# Spheroid resonance, the lightning-rod factor and a shape-independent Q

## Premises

A metal prolate spheroid has semi-axis $a$ along $z$, two equal semi-axes $b<a$, and eccentricity $e=\sqrt{1-b^2/a^2}$. It sits in an unbounded host and is driven by a uniform field of amplitude $E_0$ along $z$. Units are SI, and each field is the real part of an amplitude times $\exp(-i\omega t)$.

1. **Media.** Both media are homogeneous, linear, local, isotropic and nonmagnetic, and they meet at a sharp surface. The particle is neutral. Its relative permittivity, conduction electrons included, is $\varepsilon(\omega)=\varepsilon_1+i\varepsilon_2$ with $\varepsilon_2>0$. That of the host, $\varepsilon_m$, is real, positive and independent of frequency.
2. **Quasi-static limit.** Both $\omega a\sqrt{|\varepsilon|}/c$ and $\omega a\sqrt{\varepsilon_m}/c$ tend to zero. Then $\mathbf E=-\nabla\Phi$ and $\nabla\cdot\mathbf D=0$, and radiation and magnetic energy drop out.
3. **Narrow line.** At the resonance frequency $\omega_0$ the slope $\varepsilon_1'=d\varepsilon_1/d\omega$ is positive, $\varepsilon_2\ll|\varepsilon_1|$ and $\varepsilon_2/\varepsilon_1'\ll\omega_0$. Both $\varepsilon_2$ and $\varepsilon_1'$ are treated as constant over detunings of order $\varepsilon_2/\varepsilon_1'$.

We seek the resonance condition, the quality factor $Q$, and the gain $g=E_{\rm tip}/E_0$, where $E_{\rm tip}$ is the field just outside the surface at $z=a$. Answer each **Predict** question before reading past it.

## Route A: boundary matching and linewidth

### A1. Separate Laplace's equation

With $f=ae$, introduce prolate spheroidal coordinates $\xi\ge1$ and $-1\le\eta\le1$ through

$$z=f\xi\eta,\qquad \sqrt{x^2+y^2}=f\sqrt{(\xi^2-1)(1-\eta^2)}.$$

The surface is $\xi=\xi_0=1/e$, and the tip is its point $\eta=1$. An axially symmetric potential obeys, in each medium,

$$\partial_\xi\big[(\xi^2-1)\,\partial_\xi\Phi\big]+\partial_\eta\big[(1-\eta^2)\,\partial_\eta\Phi\big]=0.$$

> **Predict.** The applied potential is $-E_0f\xi\eta$. Which dependence on $\eta$ lets the induced potential match it over the whole surface?

The same factor $\eta$ does. Substituting $\Phi=F(\xi)\,\eta$ gives $\frac{d}{d\xi}\big[(\xi^2-1)\frac{dF}{d\xi}\big]=2F$, which is solved by $F=\xi$ and by

$$q(\xi)=\frac{\xi}{2}\ln\frac{\xi+1}{\xi-1}-1 .$$

The function $q$ diverges on the focal segment $\xi=1$, which lies inside the metal, and decays as $1/(3\xi^2)$ far away. A potential that is finite inside and approaches the applied one at infinity is therefore

$$\Phi_{\rm in}=-E_{\rm in}f\xi\eta,\qquad \Phi_{\rm out}=-E_0f\xi\eta+Bf\,q(\xi)\,\eta .$$

Since $\Phi_{\rm in}=-E_{\rm in}z$, the interior field is uniform.

### A2. Match at the surface

Write $q_0$ and $q_0'$ for $q$ and $dq/d\xi$ at $\xi_0$. Continuity of $\Phi$ and of the normal component of $\mathbf D$ gives

$$Bq_0=\xi_0(E_0-E_{\rm in}),\qquad \varepsilon E_{\rm in}=\varepsilon_m(E_0-Bq_0').$$

Define the depolarisation factor

$$L=(\xi_0^2-1)\,q_0=\frac{1-e^2}{e^2}\left(\frac{\operatorname{artanh}e}{e}-1\right).\tag{1}$$

Differentiating $q$ shows that $q-\xi\,dq/d\xi=1/(\xi^2-1)$, so $\xi_0q_0'/q_0=1-1/L$. Eliminating $B$ leaves $\varepsilon E_{\rm in}=\varepsilon_m[E_{\rm in}+(E_0-E_{\rm in})/L]$, or

$$E_{\rm in}=\frac{\varepsilon_mE_0}{\varepsilon_m+L(\varepsilon-\varepsilon_m)}.$$

> **Predict.** Is the field just outside the tip equal to $E_{\rm in}$?

At the tip the field is normal to the surface, so the continuous quantity is $\mathbf D$, and $\varepsilon_mE_{\rm tip}=\varepsilon E_{\rm in}$. Hence

$$\boxed{g=\frac{\varepsilon}{\varepsilon_m+L(\varepsilon-\varepsilon_m)}}\tag{2}$$

### A3. Separate geometry from resonance

Collecting the terms of the denominator gives

$$g=\frac1L\,\frac{\varepsilon}{\varepsilon-\varepsilon_{\rm res}},\qquad \varepsilon_{\rm res}=-\varepsilon_m\frac{1-L}{L}.\tag{3}$$

> **Predict.** Does any enhancement survive when $|\varepsilon|\to\infty$, far from resonance?

The second factor tends to one, leaving $g=1/L$. We call this purely geometric gain the **lightning-rod factor**.

We define resonance by the vanishing of the real part of the denominator. What remains of the denominator of (2) is $iL\varepsilon_2$, so

$$\boxed{\varepsilon_1(\omega_0)=-\varepsilon_m\frac{1-L}{L},\qquad |g(\omega_0)|=\frac{|\varepsilon|}{L\,\varepsilon_2}}\tag{4}$$

The resonant gain is the lightning-rod factor times the material factor $|\varepsilon|/\varepsilon_2$ at $\omega_0$.

### A4. Read off the linewidth

> **Predict.** The factor $1/L$ multiplies the whole line in (3). Can it affect the width at half maximum?

A constant prefactor scales the peak and its half alike, so it cancels. By premise 3, $\varepsilon-\varepsilon_{\rm res}\simeq\varepsilon_1'(\omega-\omega_0)+i\varepsilon_2$. Across the line the numerator $\varepsilon$ changes by a fraction of order $\varepsilon_2/|\varepsilon_1|$, so to leading order it is constant:

$$|g(\omega)|^2\simeq\frac{|g(\omega_0)|^2}{1+\big[(\omega-\omega_0)\,\varepsilon_1'/\varepsilon_2\big]^2}.$$

This Lorentzian has the full width at half maximum $\Delta\omega=2\varepsilon_2/\varepsilon_1'$. With $Q=\omega_0/\Delta\omega$,

$$\boxed{Q=\left.\frac{\omega\,d\varepsilon_1/d\omega}{2\varepsilon_2}\right|_{\omega_0}}\tag{5}$$

## Route B: Coulomb's law and energy balance

### B1. Replace the particle by dipoles

Write $\mathbf D=\varepsilon_0\varepsilon_m\mathbf E+\mathbf P$. The excess polarisation $\mathbf P$ equals $\varepsilon_0(\varepsilon-\varepsilon_m)\mathbf E$ in the metal and zero outside. Then $\varepsilon_0\varepsilon_m\nabla\cdot\mathbf E=-\nabla\cdot\mathbf P$, so $\mathbf P$ acts as a source in a uniform host.

Try a uniform $P$ along $z$. Adding the Coulomb potentials of its dipoles gives

$$\Phi_P=-\frac{P}{\varepsilon_0\varepsilon_m}\,\partial_zU,\qquad U(\mathbf r)=\int_{\rm metal}\frac{dV'}{4\pi|\mathbf r-\mathbf r'|}.$$

For an interior point put $\mathbf r'=\mathbf r+s\mathbf n$, with $\mathbf n$ a unit vector. The factor $s^2$ in $dV'=s^2\,ds\,d\Omega$ cancels the inverse square in the gradient, so

$$\partial_zU=\frac1{4\pi}\int n_z\,\ell(\mathbf n)\,d\Omega,$$

where $\ell(\mathbf n)$ is the distance from $\mathbf r$ to the surface along $\mathbf n$.

### B2. Pair opposite directions

The equation of the surface is a quadratic in $s$, namely $As^2+2Cs+K=0$, with

$$A=\frac{n_x^2+n_y^2}{b^2}+\frac{n_z^2}{a^2},\quad C=\frac{xn_x+yn_y}{b^2}+\frac{zn_z}{a^2},\quad K=\frac{x^2+y^2}{b^2}+\frac{z^2}{a^2}-1 .$$

> **Predict.** Each root contains a square root. What happens to it when the directions $\mathbf n$ and $-\mathbf n$ are taken together?

It cancels. The roots are $\ell(\mathbf n)$ and $-\ell(-\mathbf n)$, and their sum is $-2C/A$. Because $n_z$ is odd under reversal, $\ell$ may be replaced in the integral by its odd part, $-C/A$. The terms in $n_xn_z$ and $n_yn_z$ integrate to zero, leaving $\partial_zU=-Lz$. With $u=n_z$, the coefficient is

$$L=\int_0^1\frac{u^2\,du}{u^2+(a/b)^2(1-u^2)}=(1-e^2)\int_0^1\frac{u^2\,du}{1-e^2u^2}.$$

Writing the last integrand as $[1/(1-e^2u^2)-1]/e^2$ and integrating reproduces (1). The first integral also shows that $L=1/3$ for a sphere and that $L$ falls as $a/b$ grows. Elongation therefore raises the lightning-rod factor.

### B3. Make the polarisation self-consistent

The dipoles produce the uniform interior field $-\partial_z\Phi_P=-LP/(\varepsilon_0\varepsilon_m)$, which is consistent with the uniform trial polarisation. Thus

$$E_{\rm in}=E_0-\frac{LP}{\varepsilon_0\varepsilon_m},\qquad P=\varepsilon_0(\varepsilon-\varepsilon_m)E_{\rm in},$$

with the solution

$$\frac{P}{\varepsilon_0\varepsilon_m}=\frac{(\varepsilon-\varepsilon_m)E_0}{\varepsilon_m+L(\varepsilon-\varepsilon_m)}.$$

> **Predict.** The tip carries a surface charge density $P$. By how much does the field change across it?

By Gauss's law it rises by $P/(\varepsilon_0\varepsilon_m)$, so

$$E_{\rm tip}=E_0+(1-L)\frac{P}{\varepsilon_0\varepsilon_m}=\frac{\varepsilon E_0}{\varepsilon_m+L(\varepsilon-\varepsilon_m)},$$

which is (2), with the limit $E_0/L$ for $|\varepsilon|\to\infty$.

Now remove the drive and the loss. A nonzero $P$ sustains itself if $\varepsilon_m+L(\varepsilon_1-\varepsilon_m)=0$, which fixes the frequency $\omega_0$ of the free mode. Restoring drive and loss at that frequency gives $|g|=|\varepsilon|/(L\varepsilon_2)$. Both parts of (4) follow.

### B4. Balance the energy for any shape

Take a finite particle of any shape and a field with no drive, whose potential vanishes at infinity. Multiply $\nabla\cdot\mathbf D=0$ by $\Phi^*$ and integrate by parts over all space. The interface terms cancel because $\Phi$ and the normal component of $\mathbf D$ are continuous, and the term at infinity vanishes. Hence

$$\varepsilon I_{\rm in}+\varepsilon_mI_{\rm out}=0,\tag{6}$$

where $I_{\rm in}$ and $I_{\rm out}$ are the integrals of $|\mathbf E|^2$ over metal and host.

For $\varepsilon_2>0$ at real frequency, the imaginary part of (6) forces $I_{\rm in}=0$, and then $I_{\rm out}=0$. The difference of two driven solutions is such an undriven field, so the solution of B3 is unique. For a free mode with the loss removed, (6) gives $\varepsilon_mI_{\rm out}=-\varepsilon_1I_{\rm in}$.

Brillouin's formula for a narrow-band field in a weakly absorbing medium gives the cycle-averaged energy density $\tfrac14\varepsilon_0\,[d(\omega\varepsilon_1)/d\omega]\,|\mathbf E|^2$. The mode therefore stores

$$W=\frac{\varepsilon_0}{4}\Big[(\varepsilon_1+\omega_0\varepsilon_1')I_{\rm in}+\varepsilon_mI_{\rm out}\Big].$$

> **Predict.** The two integrals depend on shape. Which of them survives in $W$, and which enters the absorbed power?

In both cases it is $I_{\rm in}$. Equation (6) cancels the host term against $\varepsilon_1I_{\rm in}$, and the host absorbs nothing. To first order in the loss, the absorbed power $\mathcal P$ is evaluated with the lossless mode field:

$$W=\frac{\varepsilon_0}{4}\,\omega_0\varepsilon_1'I_{\rm in},\qquad \mathcal P=\frac{\varepsilon_0}{2}\,\omega_0\varepsilon_2I_{\rm in}.$$

Defining $Q=\omega_0W/\mathcal P$, we find

$$Q=\frac{\omega_0\varepsilon_1'}{2\varepsilon_2}.$$

This is (5), and the cancellation of $I_{\rm in}$ has removed the shape. The energy decays as $\exp(-\omega_0t/Q)$. The power spectrum of such a decay has full width $\omega_0/Q$, so the two definitions of $Q$ agree.

## What each route assumes

Both routes use premises 1 and 2 for the gain and the resonance condition, and add premise 3 for $Q$.

| | Route A | Route B |
|---|---|---|
| Field calculation | Laplace's equation separates, with the surface at constant $\xi$ | Dipole fields superpose, and the surface is quadratic |
| Meaning of $L$ | Ratio fixed by boundary matching | Angular average giving the depolarising field |
| Meaning of $Q$ | Frequency over driven linewidth | Stored energy over loss per radian |
| Use of premise 3 | Linear denominator, constant numerator | Brillouin energy, loss to first order |
| Scope of the proof of (5) | Axial dipole mode of a prolate spheroid | Any quasi-static mode of any finite shape |

In both routes shape and host select $\omega_0$. Once $\omega_0$ is fixed, the metal's $\varepsilon(\omega)$ determines $Q$.

## Worked example: aspect ratio 3 in air

Take $a/b$ = 3 and model air by an assumed $\varepsilon_m$ = 1. Let the particle be a model Drude metal,

$$\varepsilon=\varepsilon_\infty-\frac{\omega_p^2}{\omega(\omega+i\gamma)},\qquad \varepsilon_1=\varepsilon_\infty-\frac{\omega_p^2}{\omega^2+\gamma^2},\qquad \varepsilon_2=\frac{\gamma\,\omega_p^2}{\omega(\omega^2+\gamma^2)},$$

with assumed parameters $\varepsilon_\infty$ = 4, $\hbar\omega_p$ = 9 eV and $\hbar\gamma$ = 0.1 eV. All optical results below belong to this model. Equations (4) and (5) become

$$\omega_0^2=\frac{\omega_p^2}{\varepsilon_\infty-\varepsilon_{\rm res}}-\gamma^2,\qquad Q=\frac{\omega_0^3}{\gamma(\omega_0^2+\gamma^2)}.$$

Equation (1) gives $L$ = 0.109. The resonance lies at a vacuum wavelength of 482 nm, where $\varepsilon_2$ = 0.474. The lightning-rod factor 9.20 times the material factor 17.3 gives $|g(\omega_0)|$ = 159.

Equation (5) gives $Q$ = 25.71. Locating the peak and half-maximum points of $|g|^2$ numerically from (2), without premise 3, gives 25.70. The two agree within one per cent.

> **Predict.** Replace the spheroid by a sphere of the same metal, first in air and then in a host that restores the original $\omega_0$. In which case does $Q$ change?

It changes in air, because the resonance moves. A sphere has $\varepsilon_{\rm res}=-2\varepsilon_m$, so a host with $\varepsilon_m$ = 4.10 restores $\omega_0$, and with it $Q$.

| Particle and host | $1/L$ | $\varepsilon_{\rm res}$ | $\hbar\omega_0$ (eV) | $\lvert g(\omega_0)\rvert$ | $Q$ |
|---|---|---|---|---|---|
| Spheroid, air | 9.20 | −8.20 | 2.57 | 159 | 25.7 |
| Sphere, air | 3 | −2 | 3.67 | 36.9 | 36.7 |
| Sphere, matched host | 3 | −8.20 | 2.57 | 52.0 | 25.7 |

At equal $\omega_0$ the spheroid's gain exceeds the sphere's by the ratio of their lightning-rod factors, $1/(3L)$ = 3.07.

The gain $|g|$ from (2) is plotted on a logarithmic scale against photon energy for the three cases of the table, all with the same Drude metal. The spheroid in air and the sphere in the matched host share $\varepsilon_{\rm res}$, so by (3) their curves differ only by the constant factor 3.07 and have the same width and $Q$, whereas the sphere in air resonates at 3.67 eV instead of 2.57 eV. Far below resonance the spheroid's gain settles towards its lightning-rod factor, $1/L$ = 9.20.

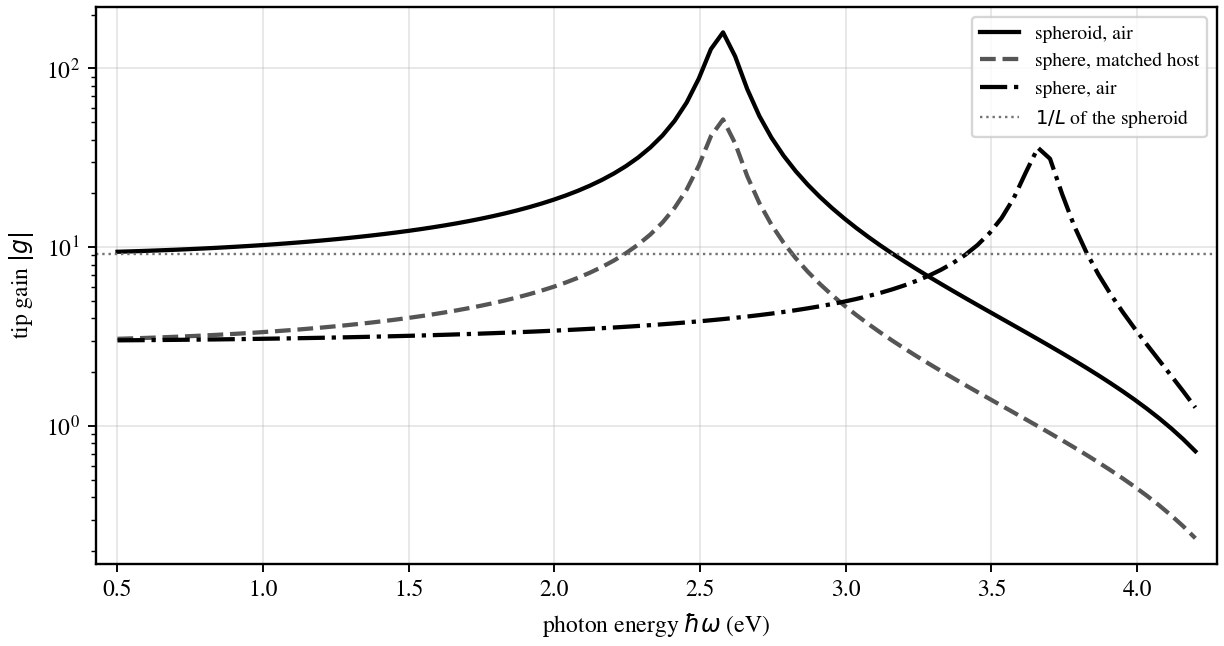

### Consequence for Raman intensity

Place a point molecule just outside the tip. Assume that its Raman tensor has a single component, $zz$, and that it does not perturb the particle. Let the incident and detected waves both be polarised along $z$.

The incident field at the molecule is multiplied by $g(\omega_0)$ for a laser tuned to resonance. By the reciprocity theorem, valid for the media of premise 1, the amplitude radiated at the Stokes frequency $\omega_S$ is multiplied by $g(\omega_S)$. Relative to the molecule without the particle, the intensity rises by

$$G=|g(\omega_0)|^2\,|g(\omega_S)|^2 .$$

> **Predict.** The model spheroid's line has a half-width $\hbar\omega_0/(2Q)$ = 50.1 meV. Does a vibration at 1000 cm⁻¹ receive the full factor $|g(\omega_0)|^4$?

It does not, because its quantum of 124 meV exceeds the half-width and puts the Stokes frequency on the flank of the line. Equation (2) gives $G$ = 1.02 × 10⁸, against $|g(\omega_0)|^4$ = 6.47 × 10⁸.